# The acoustic-impedance (Z-match) equation of the quartz monitor

A quartz monitor is a plate that vibrates in thickness shear, with a resonance frequency that falls as a film grows on one face. This page treats plate and film as one resonator made of two elastic layers. It derives the equation that converts the loaded frequency $f$ into the film's mass per unit area $m$, together with its small-load limits and the deposition rate.

## 1. Premises and notation

The subscript $q$ denotes the quartz and the subscript $f$ the film. The $z$ axis is normal to the plate.

- **P1. Geometry.** The plate fills $-h<z<0$ and the film fills $0<z<d$. Both are homogeneous and laterally infinite. The electrodes are given no mass and no stiffness.
- **P2. Motion.** The displacement $u(z,t)$ points along $x$, parallel to the faces, and is independent of $x$ and $y$.
- **P3. Materials.** Each layer is linear and lossless, with a constant density $\rho_i$ and a constant effective shear modulus $\mu_i$, where $i=q,f$. The shear stress is $\sigma=\mu_i\,\partial u/\partial z$. The resonance is taken to be the free mechanical vibration, with no electrical term in the boundary conditions.
- **P4. Boundaries.** The two outer faces are free of traction. The film is bonded to the plate, so $u$ and $\sigma$ are continuous at $z=0$.
- **P5. Mode.** The monitor follows the mode that passes continuously into the fundamental of the bare plate, of frequency $f_q$, as $d\to0$.

The shear-wave speed and the acoustic impedance of each layer are

$$v_i=\sqrt{\mu_i/\rho_i},\qquad Z_i=\rho_i v_i=\sqrt{\rho_i\mu_i}.$$

The impedance ratio is defined as quartz over film:

$$Z=\frac{Z_q}{Z_f}=\sqrt{\frac{\rho_q\mu_q}{\rho_f\mu_f}}. \tag{1}$$

The areal masses of film and plate are $m=\rho_f d$ and $m_q=\rho_q h$.

## 2. Standing waves in one layer

The stress $\sigma(z)$ is the force along $x$, per unit area, that the material above the plane $z$ exerts on the material below it. A slice of thickness $dz$ therefore feels the net force $(\partial\sigma/\partial z)\,dz$ per unit area. Newton's second law and P3 give

$$\rho_i\frac{\partial^2u}{\partial t^2}=\mu_i\frac{\partial^2u}{\partial z^2}.$$

For a normal mode we write $u=U(z)\cos\omega t$ with $\omega=2\pi f$. Then

$$U''+k_i^2U=0,\qquad k_i=\frac{\omega}{v_i}. \tag{2}$$

The stress amplitude is $\mu_iU'$, so it carries the factor

$$\mu_ik_i=\rho_iv_i^2\,\frac{\omega}{v_i}=\omega Z_i. \tag{3}$$

Both layers share the same $\omega$, which is why the matching of stresses will involve their impedances.

## 3. The bare plate

The solution of (2) with zero stress at $z=-h$ is $U=A\cos k_q(z+h)$. Without a film the stress also vanishes at $z=0$, which requires $\sin k_qh=0$. The lowest nonzero root is $k_qh=\pi$, so the plate is half a wavelength thick and $f_q=v_q/2h$.

The frequency constant of the plate is defined as $N_q=f_qh$. It follows that

$$N_q=\frac{v_q}{2},\qquad Z_q=2\rho_qN_q,\qquad \rho_qN_q=m_qf_q. \tag{4}$$

## 4. The loaded plate

The solutions of (2) that leave the outer faces free of stress are

$$U_q=A\cos k_q(z+h),\qquad U_f=B\cos k_f(z-d).$$

Let $a$ and $b$ be the phases that a wave gains in crossing the plate and the film. With $v_q=2f_qh$ and $d/v_f=m/Z_f$, they are

$$a=k_qh=\pi\frac{f}{f_q},\qquad b=k_fd=\frac{2\pi f\,m}{Z_f}. \tag{5}$$

Continuity of displacement at $z=0$ gives

$$A\cos a=B\cos b.$$

The slopes at the interface are $U_q'(0)=-Ak_q\sin a$ and $U_f'(0)=+Bk_f\sin b$. By (3), continuity of stress gives

$$-\omega Z_qA\sin a=\omega Z_fB\sin b.$$

After division by $\omega$, the two conditions form the homogeneous system

$$\begin{pmatrix}\cos a&-\cos b\\ Z_q\sin a&Z_f\sin b\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix}=0.$$

A nonzero vibration exists when the determinant vanishes:

$$Z_f\cos a\,\sin b+Z_q\sin a\,\cos b=0. \tag{6}$$

This is the resonance condition of the two-layer resonator. For a given mass it is transcendental in $f$, which appears in both phases. For a given frequency the mass appears in $b$ and not in $a$, so (6) can be solved for $m$ in closed form.

## 5. Solving for the mass

Define the fractional frequency drop $\delta$ and an angle $\theta$ by

$$\delta=\frac{f_q-f}{f_q},\qquad \theta=\pi\delta=\pi-a.$$

Then $\sin a=\sin\theta$ and $\cos a=-\cos\theta$. Dividing (6) by $Z_f$ and using (1) gives

$$\cos\theta\,\sin b=Z\sin\theta\,\cos b. \tag{7}$$

Where the cosines are nonzero, this reads $\tan b=Z\tan\theta$.

**Choice of branch.** Equation (7) states that the plane vectors $(\cos b,\sin b)$ and $(\cos\theta,Z\sin\theta)$ are collinear. The second vector is nonzero for $Z>0$, so $b$ equals its polar angle plus a multiple of $\pi$. By P5, $b$ starts from zero at $\theta=0$ and varies continuously, which fixes that multiple at zero.

The polar angle of a vector $(X,Y)$ has the derivative $(XY'-YX')/(X^2+Y^2)$. Hence

$$\frac{db}{d\theta}=\frac{Z}{\cos^2\theta+Z^2\sin^2\theta}>0. \tag{8}$$

For $0\le\theta<\pi/2$ the vector lies in the first quadrant, and its polar angle is the principal value

$$b=\arctan(Z\tan\theta).$$

**The mass.** From (5), $m=Z_fb/(2\pi f)$. From (1) and (4), $Z_f=2\rho_qN_q/Z$. Together they give

$$m=\frac{\rho_qN_q}{\pi Zf}\,b. \tag{9}$$

Inserting $b$ yields the **Z-match equation**:

$$\boxed{\,m=\frac{\rho_qN_q}{\pi Zf}\arctan\!\left[Z\tan\!\left(\pi\,\frac{f_q-f}{f_q}\right)\right]}\tag{10}$$

It holds under P1–P5 for $f_q/2<f\le f_q$, with the principal value of the arctangent and angles in radians.

At $f=f_q/2$ we have $\theta=b=\pi/2$. The film is then a quarter of a wavelength thick, and (9) gives $m=m_q/Z$. For $0<f<f_q/2$ the vector lies in the second quadrant, so $\pi$ must be added to the arctangent in (10).

As $f$ falls, $1/f$ rises, and so does $b$ by (8). The mass (9) therefore increases strictly, and each frequency corresponds to one mass. The film's density and modulus enter (10) through their product in $Z$. To obtain the thickness $d=m/\rho_f$, the density must be supplied separately.

## 6. Consequences

Using (4), equation (10) takes the dimensionless form

$$\frac{m}{m_q}=\frac{\arctan(Z\tan\pi\delta)}{\pi Z\,(1-\delta)}. \tag{11}$$

### Matched impedances

For $Z=1$ the arctangent undoes the tangent, and the mass is proportional to the increase of the oscillation period:

$$m_P=m_q\frac{\delta}{1-\delta}=\rho_qN_q\left(\frac1f-\frac1{f_q}\right). \tag{12}$$

### Small loads

At fixed $Z$, the series $\tan\theta=\theta+\theta^3/3+\dots$ and $\arctan y=y-y^3/3+\dots$ combine to

$$\frac{\arctan(Z\tan\theta)}{Z}=\theta+\frac{1-Z^2}{3}\,\theta^3+O(\theta^5).$$

We put $\theta=\pi\delta$, divide by $\pi$ and multiply by $1/(1-\delta)=1+\delta+\delta^2+\dots$ to obtain

$$\frac{m}{m_q}=\delta+\delta^2+\left[1+\frac{\pi^2}{3}(1-Z^2)\right]\delta^3+O(\delta^4). \tag{13}$$

The first term is the Sauerbrey relation,

$$m_S=m_q\delta=\frac{\rho_qN_q\,(f_q-f)}{f_q^2}. \tag{14}$$

The impedance ratio first appears at third order. Through second order in $\delta$, films of equal areal mass thus give the same frequency shift whatever their stiffness.

### Sensitivity to the impedance ratio

At fixed frequency and for a given plate, $m$ is proportional to $b/Z$. Differentiating $\tan b=Z\tan\theta$ gives $Z\,\partial b/\partial Z=\tan b\,\cos^2b=\tfrac12\sin2b$. Therefore

$$\frac{\partial\ln m}{\partial\ln Z}=\frac{\sin2b}{2b}-1. \tag{15}$$

This is negative for $b>0$, so entering too large a $Z$ makes the monitor report too small a mass. Since $m=m_P$ at $Z=1$, a film with $Z<1$ has $m>m_P>m_S$ throughout $f_q/2<f<f_q$.

A common initial slope holds the four curves of $m/m_q$ against $\delta$ together at small loads, but they fan out as the frequency falls. For $Z$ = 0.44, the Z-match result (11) rises fastest, and the series (13) through $\delta^3$, the period formula (12) and the Sauerbrey line (14) fall short of it by successively larger amounts. The vertical line marks the load of the copper example in Section 7, $\delta$ = 0.080.

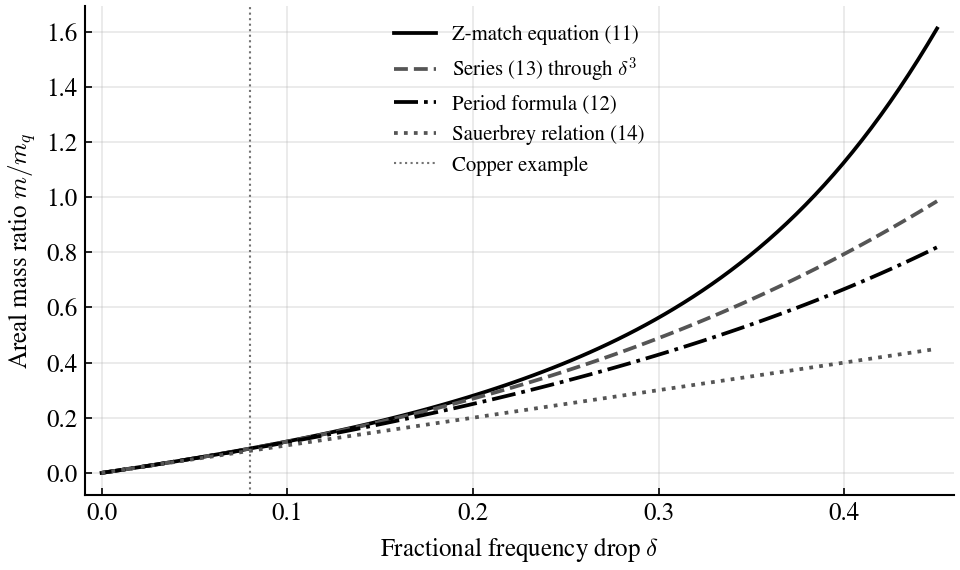

### Deposition rate

We differentiate (9) with respect to $f$, using (8), $d\theta/df=-\pi/f_q$ and $\rho_qN_q=m_qf_q$. The mass gained per unit drop in frequency is

$$S\equiv-\frac{dm}{df}=\frac1f\left[m+\frac{m_q}{\cos^2\theta+Z^2\sin^2\theta}\right]. \tag{16}$$

If the growth is slow enough for the resonator to be in its normal mode at each instant, the mass deposition rate is $dm/dt=-S\,df/dt$. For the bare plate, $S$ reduces to $S_0=m_q/f_q$.

## 7. Numerical illustration: copper on a 5 MHz crystal

A copper film with the given ratio $Z$ = 0.44 loads a crystal from $f_q$ = 5 MHz down to $f$ = 4.6 MHz. For the model plate we assume a density $\rho_q$ = 2650 kg/m³ and a thickness $h$ = 0.33 mm. For the film we assume a density $\rho_f$ = 9000 kg/m³. The absolute masses and thicknesses below belong to this model.

1. The plate has $N_q$ = 1650 Hz·m and $m_q$ = 874.5 g/m².
2. The fractional drop is $\delta$ = 0.080. The loaded frequency lies above $f_q/2$, so (10) applies with the principal value.
3. The angle is $\theta$ = 0.2513 rad, and $Z\tan\theta$ = 0.1130.
4. The phase across the film is $b$ = 0.1125 rad.
5. Equation (10) gives **$m$ = 77.36 g/m²**, which is 8.85 % of the plate's areal mass. The film thickness is $d$ = 8.60 µm.

The table compares this result with the simpler formulas at the same frequency. Its last column is set by $\delta$ and $Z$ and is independent of the assumed parameters.

| Formula | Areal mass (g/m²) | Thickness (µm) | Shortfall from (10) (%) |
|---|---|---|---|
| Sauerbrey relation (14) | 69.96 | 7.77 | 9.56 |
| Period formula (12) | 76.04 | 8.45 | 1.70 |
| Series (13) through $\delta^3$ | 77.19 | 8.58 | 0.21 |
| Z-match equation (10) | 77.36 | 8.60 | 0 |

At this load the logarithmic sensitivity (15) is −0.00842. For a finite change of $Z$, take the film to be a copper crystal with its cube axes along $x$, $y$ and $z$. Its shear modulus is then $\mu_f=C_{44}$ = 75.7 GPa (room-temperature bulk value compiled by Blaschke). With the assumed plate and film density, (1) gives $Z$ = 0.335, and the mass inferred from the same frequency rises by 0.18 %.

For the given $Z$ = 0.44, equation (16) yields $S$ = 0.217 g/(m² kHz), compared with $S_0$ = 0.175 g/(m² kHz) for the bare plate. A given rate of frequency decrease at 4.6 MHz therefore corresponds to a deposition rate 1.24 times as large as it does at 5 MHz.